# Mobility and threshold from two side probes

**Model.** An n-channel oxide-semiconductor transistor in accumulation carries a steady drift current $I$, counted positive from drain to source. Potentials refer to the source terminal, and $x$ runs from source to drain. The channel is uniform, with width $W$, gate capacitance per area $C_i$, and mobility $\mu$ and threshold $V_T$ independent of bias. The gradual-channel approximation holds. Side probes a distance $L_{12}$ apart read the local channel potentials $V_1<V_2<V_G-V_T$ and draw no current. Gate leakage is zero.

## Problem

The readings below are made up for the exercise and rounded.

| Reading | $V_G$ (V) | $I$ (µA) | $V_1$ (V) | $V_2$ (V) |
|---|---|---|---|---|
| a | 10 | 6.84 | 1.829 | 3.042 |
| b | 20 | 19.74 | 1.855 | 3.212 |

Given and taken as exact: $V_G$, $W=$ 100 µm, $L_{12}=$ 40 µm, $C_i=$ 30 nF/cm². Standard uncertainties, rounding included, are $r=$ 0.3 % for each current and $s=$ 2 mV for each probe potential. All errors are independent.

Find $\mu$, $V_T$ and their standard uncertainties.

## Solution

**Current law.** The mobile charge per area has magnitude $C_i(V_G-V_T-V)$, so

$$I=W\mu C_i\,(V_G-V_T-V)\,\frac{dV}{dx}.$$

$I$ is the same at every $x$. Integrating from probe 1 to probe 2 gives

$$I=\frac{W\mu C_i}{2L_{12}}\left[(V_G-V_T-V_1)^2-(V_G-V_T-V_2)^2\right].$$

The limits are the probe potentials, so voltages lost at source and drain do not enter, even if they differ between readings.

**Linear form.** Factor the difference of squares and define

$$D=V_2-V_1,\quad G=\frac{I}{D},\quad u=V_G-\frac{V_1+V_2}{2},\quad k=\frac{W\mu C_i}{L_{12}}.$$

Then $G=k(u-V_T)$, and two readings fix both unknowns:

$$k=\frac{G_b-G_a}{u_b-u_a},\qquad V_T=u_a-\frac{G_a}{k},\qquad \mu=\frac{kL_{12}}{WC_i}.$$

| Reading | $G$ (µA/V) | $u$ (V) |
|---|---|---|
| a | 5.639 | 7.5645 |
| b | 14.547 | 17.4665 |

Hence $k=$ 0.8996 µA/V².

The linear form $G=k(u-V_T)$ is plotted through the two readings, with $W=$ 100 µm, $L_{12}=$ 40 µm and $C_i=$ 30 nF/cm² held fixed. Its slope is $k$, and its extrapolation to $G=0$ meets the $u$ axis at $V_T=$ 1.30 V.

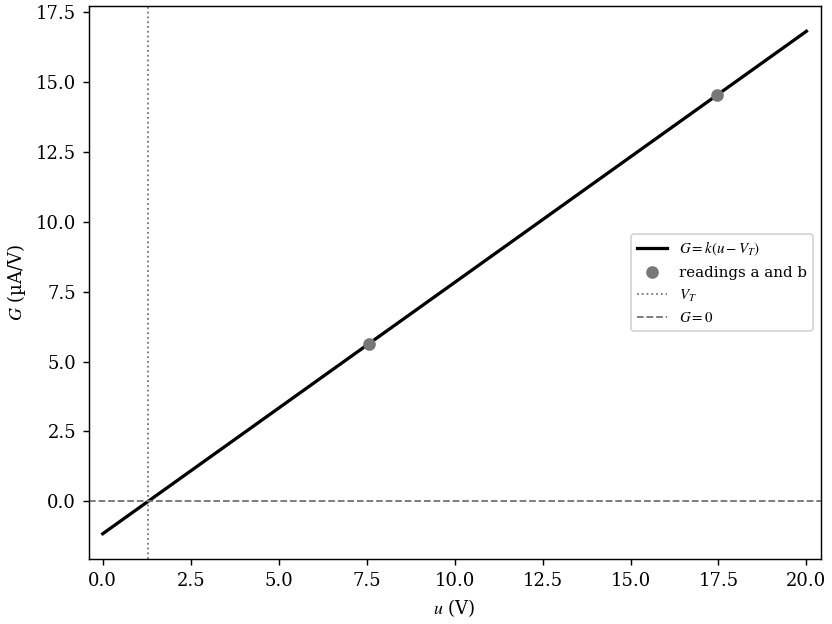

**Errors.** To first order, put $\varepsilon_i=\delta G_i-k\,\delta u_i$ for $i=a,b$. Varying $G_i=k(u_i-V_T)$ gives

$$\varepsilon_i=(u_i-V_T)\,\delta k-k\,\delta V_T.$$

Solving the pair, with $k(u_b-u_a)=G_b-G_a$:

$$\frac{\delta k}{k}=\frac{\varepsilon_b-\varepsilon_a}{G_b-G_a},\qquad
\delta V_T=\frac{(u_a-V_T)\,\varepsilon_b-(u_b-V_T)\,\varepsilon_a}{G_b-G_a}.$$

The errors of $V_1$ and $V_2$ are independent with equal variance $s^2$. Their difference and mean are therefore uncorrelated, with variances $2s^2$ and $s^2/2$. Since $\delta G/G=\delta I/I-\delta D/D$,

$$\sigma_i^2=\operatorname{var}\varepsilon_i=G_i^2\left(r^2+\frac{2s^2}{D_i^2}\right)+\frac{k^2s^2}{2}.$$

The two readings are independent, so

$$\frac{\sigma_\mu}{\mu}=\frac{\sqrt{\sigma_a^2+\sigma_b^2}}{G_b-G_a},$$

$$\sigma_{V_T}=\frac{\sqrt{(u_b-V_T)^2\sigma_a^2+(u_a-V_T)^2\sigma_b^2}}{G_b-G_a}.$$

Here $\sigma_a=$ 0.021 µA/V and $\sigma_b=$ 0.053 µA/V.

**Result.**

- $\mu=$ 11.99 ± 0.08 cm²/(V s)
- $V_T=$ 1.30 ± 0.05 V

Both readings satisfy $V_2<V_G-V_T$, as the model requires. A wrong value of $L_{12}/(WC_i)$ would rescale $\mu$ by the same factor and leave $V_T$ unchanged, because $V_T$ follows from $G$ and $u$ alone.